# Geometric shadowing of a trench in front of a buried reflection plane

## Statement

An opaque absorber of height $h$ contains a long trench of width $w$ with vertical walls. A plane mirror lies parallel to the mask surface at depth $d$ below the absorber base. Parallel rays arrive at angle $\theta$ to the surface normal, measured in the plane across the trench, with $0\le\theta<\pi/2$. The rays that enter through the trench, reflect, and leave through it again form a bundle whose width along the surface is

$$
W(\theta)=\max\bigl[0,\;w-2(h+d)\tan\theta\bigr].
$$

All lengths are at mask scale. While $W$ is positive, the width lost to shadowing is

$$
S(\theta)=w-W(\theta)=2(h+d)\tan\theta .
$$

If lengths across the trench are demagnified by a factor $M$, the corresponding widths at wafer scale are $W/M$ and $S/M$.

## Premises and conventions

**Coordinates.** The $x$ axis runs across the trench, the $y$ axis along it, and the $z$ axis points out of the mask. The absorber base is at $z=0$, its top at $z=h$, and the mirror at $z=-d$, with $h>0$ and $d\ge0$. The trench is the region $|x|<w/2$, $0<z<h$. Rays travel towards $+x$; for the opposite tilt, reversing the $x$ axis restores this convention.

**Absorber.** Any ray that enters the absorber is removed. On each side of the trench the absorber has width $b$, with

$$
b\ge 2d\tan\theta .
$$

**Mirror.** The equivalent mirror reflects specularly, with the same reflectance at every $x$. The space between the mirror and the absorber base is represented by a transparent region in which rays keep the direction they have in the trench.

**Rays.** Propagation follows straight rays, without diffraction. The incident rays are parallel and spread uniformly in $x$.

**Clear width.** Each reflected ray is labelled by the coordinate $X$ at which it meets the mirror. The clear width is the length of the set of $X$ for which both the downward and the upward path are free. The reflected rays are parallel, so every horizontal plane above the absorber cuts the bundle in this same width. Measured perpendicular to in-plane rays, the width is $W\cos\theta$.

## Proof

### Step 1: reduction to two dimensions

Let an incident ray have direction cosines $(s_x,s_y,-s_z)$ with $s_x\ge0$ and $s_z>0$. Over a vertical distance $\Delta z$ it moves sideways by $(s_x/s_z)\Delta z$ in $x$. The structure does not depend on $y$, so the motion along the trench cannot change whether the ray is blocked. The relevant angle is therefore defined by

$$
t\equiv\tan\theta=\frac{s_x}{s_z}.
$$

Specular reflection reverses the $z$ component and keeps the other two. The sideways slope thus has the same magnitude $t$ on the way up, and the ray continues towards $+x$.

### Step 2: the two paths

A ray that meets the mirror at $X$ is at height $z+d$ above it when its vertical coordinate is $z$. On the way down it has yet to travel the sideways distance $(z+d)t$; on the way up it has already travelled that distance. Hence

$$
x_\downarrow(z)=X-(z+d)t,\qquad
x_\uparrow(z)=X+(z+d)t .
$$

### Step 3: the downward passage

The ray must satisfy $-w/2<x_\downarrow(z)<w/2$ throughout $0<z<h$. Since $x_\downarrow$ does not increase with $z$, its smallest value belongs to the top of the absorber and its largest to the base. Up to single grazing rays, which have no width, the two conditions are

$$
X-(h+d)t>-\frac w2,\qquad X-dt<\frac w2 .
$$

They give

$$
-\frac w2+(h+d)t<X<\frac w2+dt .
$$

For $w>ht$, the incident light therefore illuminates a strip on the mirror of width

$$
\left(\frac w2+dt\right)-\left(-\frac w2+(h+d)t\right)=w-ht .
$$

The depth $d$ displaces this strip but does not alter its width.

### Step 4: the upward passage

The reflected ray must satisfy $-w/2<x_\uparrow(z)<w/2$ in the same height range. Since $x_\uparrow$ does not decrease with $z$, its smallest value now belongs to the base and its largest to the top:

$$
X+dt>-\frac w2,\qquad X+(h+d)t<\frac w2 .
$$

Thus

$$
-\frac w2-dt<X<\frac w2-(h+d)t .
$$

### Step 5: intersection

Both sets of conditions must hold. The larger lower bound is $-w/2+(h+d)t$, because $(h+d)t\ge-dt$. The smaller upper bound is $w/2-(h+d)t$, because $-(h+d)t\le dt$. The clear set is therefore

$$
-\frac w2+(h+d)t<X<\frac w2-(h+d)t .
$$

Its length is

$$
\left[\frac w2-(h+d)t\right]-\left[-\frac w2+(h+d)t\right]
=w-2(h+d)t .
$$

If this difference is zero or negative, no interval of rays satisfies both conditions and the clear width is zero. This gives the maximum in the stated formula.

The lower limit comes from the top corner of the left wall, which cuts the incident light. The upper limit comes from the top corner of the right wall, which cuts the reflected light. Each corner removes $(h+d)t$ relative to an interval of width $w$ centred below the trench.

### Step 6: no exchange with neighbouring openings

It remains to show that light from another opening does not add to the bundle. Let a reflected ray cross the absorber base at $x_o$, inside the trench. Its incident path crossed the base at

$$
x_i=x_o-2dt .
$$

Since $-w/2<x_o<w/2$, this position obeys

$$
-\frac w2-2dt<x_i<\frac w2 .
$$

With $b\ge2dt$, the left end of this range does not extend beyond the absorber on the left. The range contains points below that absorber and points in the trench, but none in a neighbouring opening. An unblocked ray leaving through the trench must therefore have entered through it.

Similarly, a ray that enters through the trench reaches the base again at less than $w/2+2dt\le w/2+b$. It cannot leave through the next opening on the right. The set found in Step 5 is thus complete, and the result is proved.

## Second derivation by unfolding

Reflection in the mirror plane sends a point $(x,z)$ to $(x,-2d-z)$. Applying this map to the upward half of the path turns the broken ray into one straight line. The trench then appears twice: once between $z=h$ and $z=0$, and once between $z=-2d$ and $z=-2d-h$.

The vertical distance from the first entrance to the last exit is

$$
h-(-2d-h)=2(h+d).
$$

If the ray enters at $x_e$, it leaves at $x_e+2(h+d)t$. Both positions must lie in the opening, so

$$
-\frac w2<x_e<\frac w2-2(h+d)t .
$$

The position changes monotonically along the line, so these end conditions also keep the ray between the walls at every intermediate height. The interval again has length $w-2(h+d)t$.

## Consequences

**Separate contributions of height and depth.** The shadow loss is the sum $2ht+2dt$. The share due to the buried position of the mirror is

$$
\frac{2dt}{2(h+d)t}=\frac d{h+d}\qquad(t>0).
$$

While $W>0$, differentiation gives

$$
\frac{\partial W}{\partial h}=\frac{\partial W}{\partial d}=-2\tan\theta,
\qquad
\frac{\partial W}{\partial\theta}=-\frac{2(h+d)}{\cos^2\theta}.
$$

An added length of absorber height and an equal added mirror depth cause the same loss.

**Cut-off.** The clear width reaches zero at

$$
\theta_0=\arctan\frac{w}{2(h+d)} .
$$

**Reflected power.** Let the incident power per unit horizontal area be $E$ and the mirror reflectance be $\mathcal R$. The reflected power leaving per unit trench length is $\mathcal R E W$. Relative to the same opening with $h=d=0$, the transmitted fraction is $W/w$.

**Orientation.** Let $\alpha$ be the full angle between a ray and the normal, and let $\varphi$ be the azimuth of its plane of incidence from the $x$ axis. Then $s_x=\sin\alpha\cos\varphi$ and $s_z=\cos\alpha$. Including both signs of the tilt, the projected slope is $\tan\alpha\,|\cos\varphi|$. A ray whose plane of incidence runs along the trench has $\cos\varphi=0$ and clear width $w$.

**Position of the bundle.** The clear interval is centred on $X=0$ in the mirror plane. If the reflected rays are extended to a plane at height $z_f$, their centre lies at

$$
x_c=(z_f+d)\tan\theta .
$$

The choice of reference plane changes the position of the bundle but leaves its width unchanged.

**Drawn width for a required clear width.** To obtain a positive clear width $W_\mathrm{req}$ at a fixed angle, solving the result for the trench width gives

$$
w_\mathrm{draw}=W_\mathrm{req}+2(h+d)\tan\theta .
$$

**Average over an in-plane fan.** Consider rays between $\theta_1$ and $\theta_2$, with $0\le\theta_1<\theta_2<\pi/2$ and equal weight per unit direction sine $s=\sin\theta$. Let $W(\theta_2)>0$, so that $W$ is positive throughout the fan, and let $b\ge2d\tan\theta_2$. Since $\tan\theta=s/\sqrt{1-s^2}$, the average slope is

$$
\begin{aligned}
\overline{\tan\theta}
&=\frac1{s_2-s_1}\int_{s_1}^{s_2}\frac{s\,ds}{\sqrt{1-s^2}}\\
&=\frac{\cos\theta_1-\cos\theta_2}{\sin\theta_2-\sin\theta_1}.
\end{aligned}
$$

With $\mu=(\theta_1+\theta_2)/2$ and $\delta=(\theta_2-\theta_1)/2$, the numerator is $2\sin\mu\sin\delta$ and the denominator is $2\cos\mu\sin\delta$. Hence $\overline{\tan\theta}=\tan\mu$, and

$$
\overline W=w-2(h+d)\tan\frac{\theta_1+\theta_2}{2}.
$$

## Numerical illustration

Consider a model mask for a projection system with a wafer-side numerical aperture of 0.55. The trench runs perpendicular to the scan direction, so its width lies along the scan. In that direction the demagnification is $M=$ 8. The plane of incidence contains the scan direction, and the chief ray makes an angle of 5.3° with the mask normal.

The drawn trench width is $w=$ 96 nm at mask scale. The absorber height $h=$ 60 nm, the equivalent mirror depth $d=$ 40 nm and the width $b=$ 96 nm of the adjoining absorber are assumed parameters. The numerical results therefore belong to this model.

For the chief ray,

$$
S=2(h+d)\tan\theta_c .
$$

This gives a loss of 18.6 nm and a clear width of 77.4 nm at mask scale. Division by $M$ gives a loss of 2.32 nm and a clear width of 9.68 nm at wafer scale. The unshadowed width at wafer scale would be 12 nm. The buried position of the mirror accounts for 40 percent of the loss.

The in-plane fan is taken as filled and unobscured. By the Abbe sine condition, the mask-side aperture along the scan is $\mathrm{NA}/M$. Centring the fan on the chief ray in direction sine gives its limits:

$$
\sin\theta_{1,2}=\sin\theta_c\mp\frac{\mathrm{NA}}M .
$$

The resulting values are:

| Ray or average | Angle (°) | Mask-scale clear width (nm) | Wafer-scale clear width (nm) |
|---|---:|---:|---:|
| Lower edge of fan | 1.35 | 91.3 | 11.4 |
| Chief ray | 5.3 | 77.4 | 9.68 |
| Upper edge of fan | 9.27 | 63.3 | 7.92 |
| Average over fan | 5.31 | 77.4 | 9.68 |

The angle in the last row is the midpoint angle $\mu$. Both edge angles are positive, and the clear width at the upper edge is positive, as the averaging formula requires. At that edge, exclusion of neighbouring openings requires an absorber width of at least 13.1 nm, which the assumed $b$ exceeds.

The plot below shows the mask-scale clear width $W(\theta)$ for $w=$ 96 nm and $h=$ 60 nm, with the mirror at $d=$ 40 nm and, for comparison, at the absorber base, $d=0$. The buried mirror steepens the fall and brings the cut-off from 38.7° down to 25.6°. The fan, whose edges are marked, lies well below both cut-offs, where the width falls almost linearly with angle.

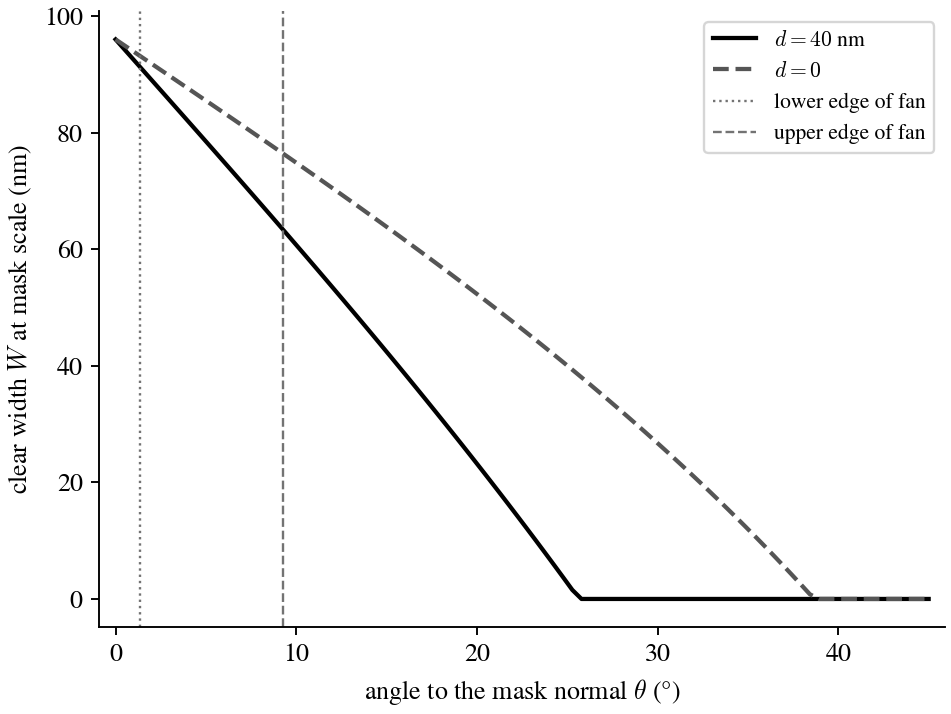

To give the chief ray a clear width of 96 nm at mask scale, with the same $h$, $d$ and $b$, the trench would have to be drawn 115 nm wide.